Effective aspect ratio of a ring-shaped transistor

Main line. A Corbino transistor has its channel between two concentric circular electrodes of radii R1 < R2. Its effective aspect ratio is

(W/L)eff = 2π / ln(R2/R1).

With the gap L = R2 − R1 and the mean radius Rm = (R1 + R2)/2, the estimate 2πRm/L exceeds this value by the fraction L²/(12Rm²) to leading order in L/Rm. The comments below supply the steps.

[1] At "transistor": premises and signs

The channel is n-type, uniform and isotropic, and the gate covers the whole ring. The state is steady, no current passes through the gate insulator, and each electrode is an equipotential without contact resistance. The inner electrode is the source unless stated otherwise. The channel potential V is measured from the source, so V = 0 there and V = V_DS > 0 at the drain. I > 0 is the magnitude of the drain current.

In the gradual-channel model with constant mobility μ, the sheet conductance at a point depends on the local potential:

g(V) = μC(V_ov − V), V_ov = V_GS − V_T.

Here C is the gate capacitance per area, V_GS the gate bias and V_T the threshold voltage. The drain bias satisfies V_DS ≤ V_ov.

[2] At "aspect ratio": a definition that survives a curved channel

Define the integrated conductance

Φ(V) = ∫₀^V g(V′) dV′, Φ_D = Φ(V_DS).

In a straight channel of width W and length L with uniform flow, I = W g dV/dx = W dΦ/dx. Integration over the length gives I = (W/L)Φ_D. For any other shape, let the effective aspect ratio be the number A in

I = AΦ_D.

Its reciprocal N = 1/A is the number of squares in series. At the edge of saturation, V_DS = V_ov, the integral is Φ_D = μCV_ov²/2, so that

μ = 2I/(A C V_ov²).

An aspect ratio that is too small therefore returns a mobility that is too large.

[3] At "ring": the driver used for the numbers

Take a model amorphous silicon pixel driver with R1 = 10 µm and R2 = 16 µm, hence L = 6 µm. The gate insulator has an assumed thickness of 300 nm and an assumed relative permittivity ε_r = 7, and C = ε₀ε_r divided by the thickness. The threshold voltage is an assumed 2 V. At V_GS = 6 V the overdrive is V_ov = 4 V, and the drain bias is set equal to it. A made-up reading of the drain current is I = 1.2 µA. The mobility is to be extracted from this reading.

[4] WRONG ATTEMPT: the inner circumference as the channel width

This attempt is wrong, and so is its answer.

W1. The channel length is the gap, L = R2 − R1.
W2. All electrons enter the channel through the inner edge, so the channel width is W = 2πR1.
W3. The aspect ratio is A_in = 2πR1/L = 10.5.
W4. The mobility is μ_in = 2I/(A_in C V_ov²) = 0.693 cm²/(V s).

[5] At W3: the symptom

Draw a circle of radius Rc inside the channel, with R1 < Rc < R2. By rotational symmetry it is an equipotential. The same current I crosses the inner and the outer partial ring, and their differences in Φ add up to Φ_D. Their numbers of squares must therefore add up to the number for the whole ring.

Apply the rule of W2 to the whole ring, and then to each part with that part's own inner circumference:

whole: N = (R2 − R1)/(2πR1)
parts: N = (Rc − R1)/(2πR1) + (R2 − Rc)/(2πRc).

The first expression exceeds the second by

(R2 − Rc)(1/R1 − 1/Rc)/(2π) > 0.

With Rc = Rm = 13 µm, the driver has 0.0955 squares by the first count and 0.0845 by the second. A line drawn on paper has changed the predicted current, so the rule contradicts itself.

A second symptom appears when source and drain trade places. The argument of W2 then selects the outer circumference and raises the predicted aspect ratio by the factor R2/R1 = 1.60. Comment [8] shows that the model has no such asymmetry.

[6] At W2: the faulty line

The first half of W2 is true: the electrons do enter through the inner edge. The second half does not follow. Current conservation fixes the total current through every circle, while the current per unit of width is I/(2πr), which falls as r grows. The correct local relation is

dΦ/dr = I/(2πr).

W2 replaces it by dΦ/dr = I/(2πR1) throughout the channel. This gradient is too large at every r > R1. For a given current it demands too large a Φ_D, which makes A too small and μ too large.

[7] At "2π/ln(R2/R1)": the mended derivation

Cut the channel into thin concentric rings. A ring at radius r with thickness dr has length dr and width 2πr, so it contributes dr/(2πr) squares. The contributions are in series:

N = ∫ from R1 to R2 of dr/(2πr) = ln(R2/R1)/(2π).

Its reciprocal is

A = 2π/ln(R2/R1).

The cut of comment [5] is now harmless, because ln(Rc/R1) + ln(R2/Rc) = ln(R2/R1) for every Rc.

This also shows what the faulty rule was approximating. Giving each slice its own inner circumference produces an upper sum for the integral, because 1/r is largest at the inner edge of a slice. W2 is that upper sum with a single slice. As the thickest slice shrinks to zero, the sum tends to the logarithm.

For the driver, A = 13.4, and the reading gives

μ = 2I/(A C V_ov²) = 0.543 cm²/(V s).

[8] At "source" and "drain": why their order drops out

If the outer electrode is the source, Φ rises inward and the local relation becomes I = −2πr dΦ/dr. Now Φ = Φ_D at R1 and Φ = 0 at R2. Integration from R1 to R2 gives

I ln(R2/R1) = 2πΦ_D,

which is the previous result. The geometry enters through the logarithm and the bias through Φ_D. For equal V_GS and V_DS, both measured from whichever electrode is the source, the two connections carry equal currents under the premises of comment [1].

[9] At "edge of saturation": a conductance that vanishes at the drain

When V_DS = V_ov, the sheet conductance is zero at the drain edge. One may ask whether the integration over the full gap survives this. Write s = ln(r/R1)/ln(R2/R1), which runs from 0 at the source to 1 at the drain. The mended derivation gives Φ = sΦ_D. Inserting Φ = μC(V_ovV − V²/2) and choosing the root with V = 0 at s = 0 yields

V(r) = V_ov[1 − √(1 − s)].

The slope dV/dr diverges as s → 1, while g falls to zero in proportion to √(1 − s). Their product stays finite, and 2πr g dV/dr equals the same I at every radius inside the channel. The full gap therefore counts in this model, including the point where the conductance vanishes.

[10] At "no edge fringes": what the closed ring contributes

The derivation assumed purely radial flow. This follows from the premises. The sheet current has magnitude g|∇V| = |∇Φ|, and its conservation requires ∇²Φ = 0 in the channel. Φ is constant on each electrode. The function

Φ = Φ_D ln(r/R1)/ln(R2/R1)

satisfies the equation and both boundary values. By the uniqueness theorem for the Dirichlet problem it is the solution. It has no dependence on the angle, so no current flows around the ring.

A straight strip needs a further condition at its two side edges: uniform flow requires that no current crosses them. The ring has no side edges, since the angles 0 and 2π denote the same line. No fringe term has to be added to A.

[11] At "mean circumference": sign and size of the remaining error

Put t = L/Rm. Then R1 = Rm(1 − t/2) and R2 = Rm(1 + t/2), with 0 < t < 2. The logarithm has the series

ln(R2/R1) = ln[(1 + t/2)/(1 − t/2)] = t + t³/12 + t⁵/80 + …

The mean-circumference estimate is A_m = 2πRm/L = 2π/t. Relative to the correct A,

A_m/A − 1 = ln(R2/R1)/t − 1 = t²/12 + t⁴/80 + …

Every term of the series is positive, so the mean circumference gives an overestimate for any ring with R1 > 0. The leading term is L²/(12Rm²), as stated in the main line.

There is no term of first order because 1/r, expanded about Rm, has a linear part that integrates to zero over a gap centred on Rm. The inner circumference lacks this cancellation. With x = L/R1,

A_in/A − 1 = ln(1 + x)/x − 1 = −x/2 + x²/3 − …

The closed form holds for every x > 0, and the series for 0 < x < 1. The error begins at first order and is negative, because ln(1 + x) < x.

Comment [11] is drawn here as the ratio of each estimate to the correct A, plotted against R2/R1, the only parameter on which it depends. The inner circumference falls below the correct value at once, while the mean circumference departs from it slowly and upward. The leading term L²/(12Rm²) follows the mean-circumference curve closely for narrow rings and drops below it for wide ones.

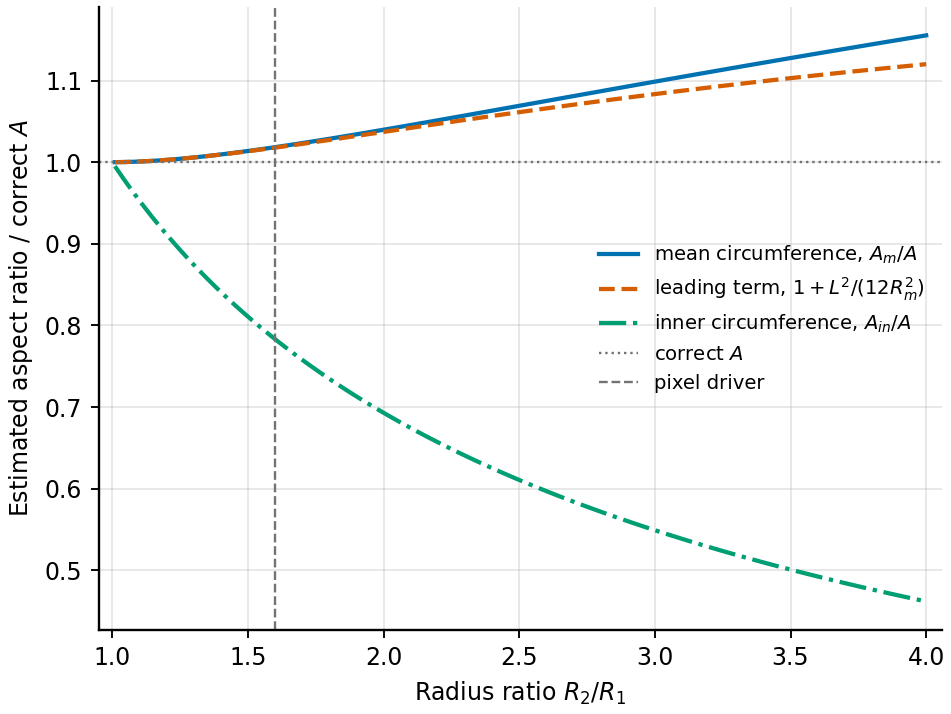

For the driver, the mean circumference gives A_m = 13.6, which is too large by 1.83 %. The leading term alone predicts 1.78 %.

[12] At W4: the size of the slip in the pixel driver

The inner circumference makes the aspect ratio too small by 21.7 %. Since μ varies as 1/A for a fixed reading, the extracted mobility is too large by the factor

μ_in/μ = A/A_in = L/[R1 ln(R2/R1)] = 1.28,

an error of 27.7 %. The current, the overdrive and the insulator capacitance cancel from this ratio, so the percentage depends on R2/R1 alone.

[13] At "extraction": where the wrong mobility hides

The products μ_inA_in and μA are equal, since both were fitted to one reading. If the wrong pair is used to predict the same ring at another bias, the two errors cancel. Agreement with the ring's own current curves therefore does not validate the width.

The error emerges when the mobility is carried to another shape. Take a straight model transistor with W = 100 µm and L = 10 µm, uniform flow, and the same insulator, mobility and overdrive, again with V_DS = V_ov. The correct mobility predicts a current of 0.898 µA, while the wrong one predicts 1.15 µA. The ratio of the two predictions is again L/[R1 ln(R2/R1)].